Take an inversion-symmetric 2H bilayer at K, modelled with one valence orbital per layer and conserved spin $s=\pm1$. Spin–orbit coupling contributes $s\lambda$ on layer 1 and $-s\lambda$ on layer 2; hopping $t$ mixes the layers. Each spin therefore has its own two-level Hamiltonian, $s\lambda\tau_z+t\tau_x$, where the Pauli matrices $\tau$ act on the layer. Draw its two coefficients as a vector.

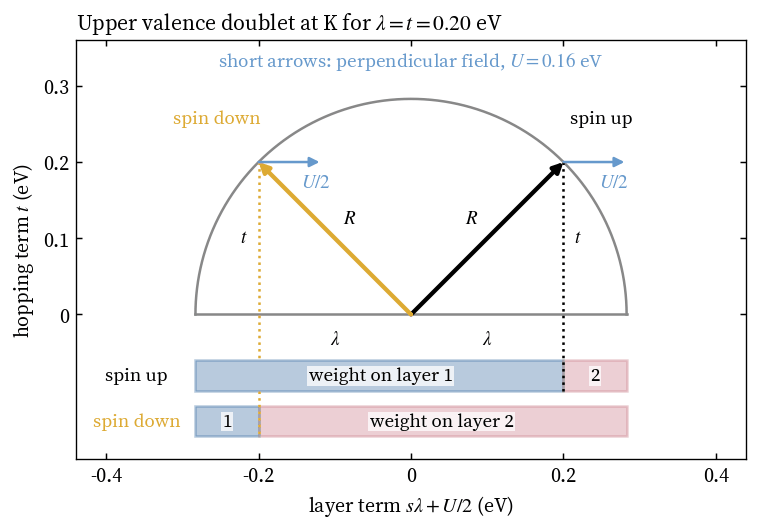

**Length.** The Hamiltonian squares to $R^2=\lambda^2+t^2$, so an arrow's length is its upper-level energy. Both tips lie on one semicircle: the spins are degenerate.

**Direction.** The upper state's mean $\tau_z$ is the arrow's horizontal component divided by $R$. Its layer-1 weight is thus $(R+s\lambda)/2R$, exactly the fraction of the diameter left of the dotted line. The bars copy that cut.

**Field.** A layer energy difference $U$ adds $U/2$ to both horizontal components. One tip leaves the semicircle, the other moves inside. From the origin, the new tips are about 0.34 and 0.23 eV away, a splitting of 0.11 eV.

The zero-field bars nearly predict this. Subtract the two blue lengths, divide by a full bar, and multiply by $U$: again about 0.11 eV. To first order, the field shifts each state by $U/2$ times its existing layer imbalance.

Tungsten dichalcogenide bilayers have $t$ well below $\lambda$; their arrows lie flatter.